\section*{Counting exchange oscillations under detuning noise: a wrong attempt and its repair}

The attempt below is \textbf{wrong}: it concludes that a larger exchange gives an exchange-only qubit more coherent oscillations. The model stated first serves both the attempt and the repair.

\subsection*{Model}

Three dots in isotopically enriched silicon hold one electron each. Enrichment is modelled by zero nuclear field. Spins are in units of $\hbar$. During a rectangular pulse on dots 2 and 3,
\begin{equation}
H=J\left(\mathbf S_2\cdot\mathbf S_3-\tfrac14\right)=-J\,\Pi,
\qquad J(\varepsilon)=J_0\exp(\varepsilon/\varepsilon_0),
\label{eq:model}
\end{equation}
where $\Pi$ projects on the singlet of spins 2 and 3. The detuning $\varepsilon$ is expressed as a gate voltage; $J_0$ and $\varepsilon_0$ are positive constants.

The detuning carries a Gaussian offset $\delta$ of zero mean and rms $s\ll\varepsilon_0$, with $s$ independent of the set point. The offset is quasistatic: fixed within a shot, redrawn between shots. In averaged quantities $J$ denotes the noiseless exchange at the set point.

Prepare spins 1 and 2 in a singlet and spin 3 up. Then $\langle\mathbf S_2\cdot\mathbf S_3\rangle=0$ and $\langle\Pi\rangle=1/4$. With $\theta=Jt/\hbar$, the return probability in one shot is
\begin{equation}
P=\left|\tfrac34+\tfrac14e^{i\theta}\right|^2=\tfrac58+\tfrac38\cos\theta .
\label{eq:P}
\end{equation}
Define the envelope $A(t)=|\langle e^{i\theta}\rangle_\delta|$, the time $T_2^*$ at which it first falls to $1/e$, and the quality factor $N=JT_2^*/(2\pi\hbar)$, the number of oscillations within $T_2^*$. For Gaussian exchange fluctuations of rms $\sigma_J$, the Gaussian integral gives
\begin{equation}
A(t)=\exp\left(-\frac{\sigma_J^2t^2}{2\hbar^2}\right),\qquad
T_2^*=\frac{\sqrt2\,\hbar}{\sigma_J},\qquad
N=\frac{J}{\sqrt2\,\pi\sigma_J}.
\label{eq:gauss}
\end{equation}

Take the assumed parameters $\varepsilon_0=10$~mV and $s=0.2$~mV; all numbers below belong to this model. Compare the set points $J_1/h=10$~MHz and $J_2/h=100$~MHz, with ratio $\lambda=J_2/J_1$.

\subsection*{The wrong attempt}

Calibrate at $J_1$. To first order in $\delta$,
\begin{equation}
\sigma_1=s\left.\frac{dJ}{d\varepsilon}\right|_{J_1}=\frac{J_1s}{\varepsilon_0}.
\label{eq:cal}
\end{equation}
Equation~\eqref{eq:gauss} gives $T_2^*=1130$~ns and $N_1=11.3$.

Now argue that the gate noise is the same at every set point, so the calibration carries over:
\begin{equation}
\sigma_J(J)=\sigma_1\qquad\text{(wrong)}.
\label{eq:slip}
\end{equation}
Then $T_2^*$ stays fixed while the oscillation speeds up:
\begin{equation}
N_{\rm wrong}=\frac{J}{\sqrt2\,\pi\sigma_1}=\frac{J}{J_1}N_1\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
At $J_2$ this promises 113 oscillations.

\subsection*{The symptom}

Going from $J_1$ to $J_2$ shifts the detuning by $\varepsilon_0\ln\lambda=23.0$~mV. For each offset $\delta$, without any expansion, Eq.~\eqref{eq:model} gives
\begin{equation}
J(\varepsilon+\varepsilon_0\ln\lambda+\delta)\,t=J(\varepsilon+\delta)\,\lambda t .
\end{equation}
The distribution of $\delta$ is the same at both set points, so
\begin{equation}
A_{J_2}(t)=A_{J_1}(\lambda t).
\label{eq:scale}
\end{equation}
Plotted against the number of cycles $Jt/h$, the two envelopes must coincide.

The attempt fails this check. After $N_1$ cycles at $J_2$ it predicts $A=\exp(-1/\lambda^2)=0.990$, whereas Eq.~\eqref{eq:scale} demands the value reached after $N_1$ cycles at $J_1$, namely $1/e=0.368$.

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:slip}. The fixed quantity is $s$, the noise of the detuning. The noise of the exchange is $s$ times the slope $dJ/d\varepsilon$, and the slope of an exponential grows by the same factor as its value. The attempt raised $J$ in the numerator of $N$ and froze the slope in the denominator.

\subsection*{The mended derivation}

Expand about the set point actually used:
\begin{equation}
J(\varepsilon+\delta)=J\left(1+\frac{\delta}{\varepsilon_0}+\frac{\delta^2}{2\varepsilon_0^2}+\dots\right).
\end{equation}
To first order the exchange is Gaussian, with $\sigma_J=Js/\varepsilon_0$. Equation~\eqref{eq:gauss} then gives
\begin{equation}
T_2^*=\frac{\sqrt2\,\hbar\,\varepsilon_0}{Js},\qquad
\boxed{N=\frac{JT_2^*}{2\pi\hbar}=\frac{\varepsilon_0}{\sqrt2\,\pi s}}
\label{eq:right}
\end{equation}
The period and $T_2^*$ both fall as $1/J$, so $N$ is independent of $J$, in agreement with Eq.~\eqref{eq:scale}. Raising $N$ requires a smaller $s/\varepsilon_0$.

The number of cycles $Jt/h$ runs along the logarithmic axis of the figure, which shows the Gaussian envelope $A$ for $J_1/h=10$~MHz and $J_2/h=100$~MHz at fixed $s=0.2$~mV and $\varepsilon_0=10$~mV. With $\sigma_J=Js/\varepsilon_0$ the two set points share one curve, which falls to $1/e$ after $N=11.3$ cycles. Freezing $\sigma_J$ at $\sigma_1$ wrongly stretches the envelope at $J_2$ by the factor $\lambda$ and moves the crossing to 113 cycles.

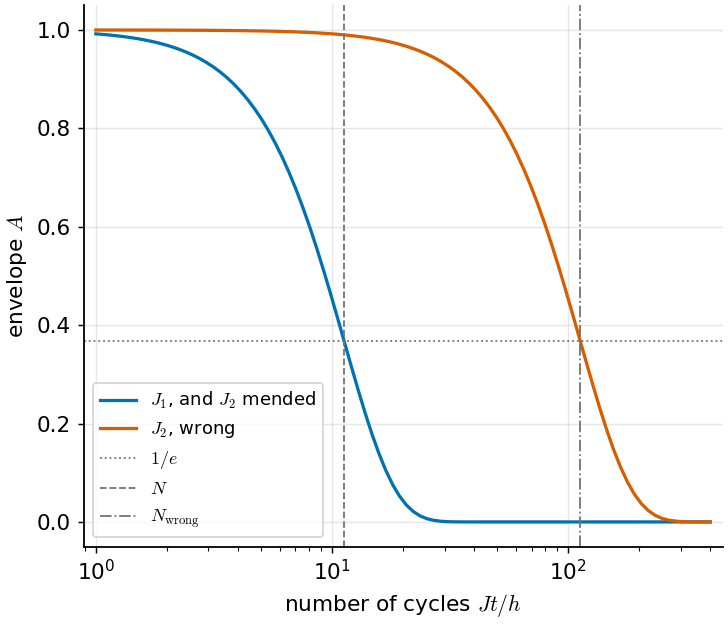

The premises are an exponential $J(\varepsilon)$ and quasistatic Gaussian detuning noise with $s\ll\varepsilon_0$ as the sole source of dephasing. At $t=T_2^*$ and $|\delta|=s$, the dropped quadratic term adds a phase $s/(\sqrt2\,\varepsilon_0)=0.0141$~rad. Averaging numerically over the full exponential gives $A=0.3681$ at the $T_2^*$ of Eq.~\eqref{eq:right}, against $1/e=0.3679$.

\subsection*{Size of the error}

Dividing Eq.~\eqref{eq:wrong} by Eq.~\eqref{eq:right} gives $N_{\rm wrong}/N=J/J_1$: at $J_2$ the attempt overestimates both $N$ and $T_2^*$ by a factor of 10.

The slip also enters gate errors. A swap of spins 2 and 3 takes $t=\pi\hbar/J$. Its angle error $\Delta\theta$ has rms $\pi\sigma_J/J$. For the prepared state, the squared overlap of the actual and intended final states is Eq.~\eqref{eq:P} with $\theta$ replaced by $\Delta\theta$. The mean error probability is therefore
\begin{equation}
p=\frac38\left[1-\exp\left(-\frac{\pi^2\sigma_J^2}{2J^2}\right)\right]
=\frac38\left[1-\exp\left(-\frac{1}{4N^2}\right)\right].
\end{equation}

\begin{center}
\begin{tabular}{lccc}
 & at $J_1$ & at $J_2$, wrong & at $J_2$, mended\\
\hline
$\sigma_J/h$ (MHz) & 0.200 & 0.200 & 2\\
$T_2^*$ (ns) & 1130 & 1130 & 113\\
$N$ & 11.3 & 113 & 11.3\\
$p$ (\%) & 0.0739 & 7.40 × 10⁻⁴ & 0.0739\\
\end{tabular}
\end{center}

For $N\gg1$, $p\simeq3/(32N^2)$, so the attempt underestimates the swap error by about $\lambda^2$; here the factor is 99.9. The swap at $J_2$ is shorter than at $J_1$ and has the same error probability.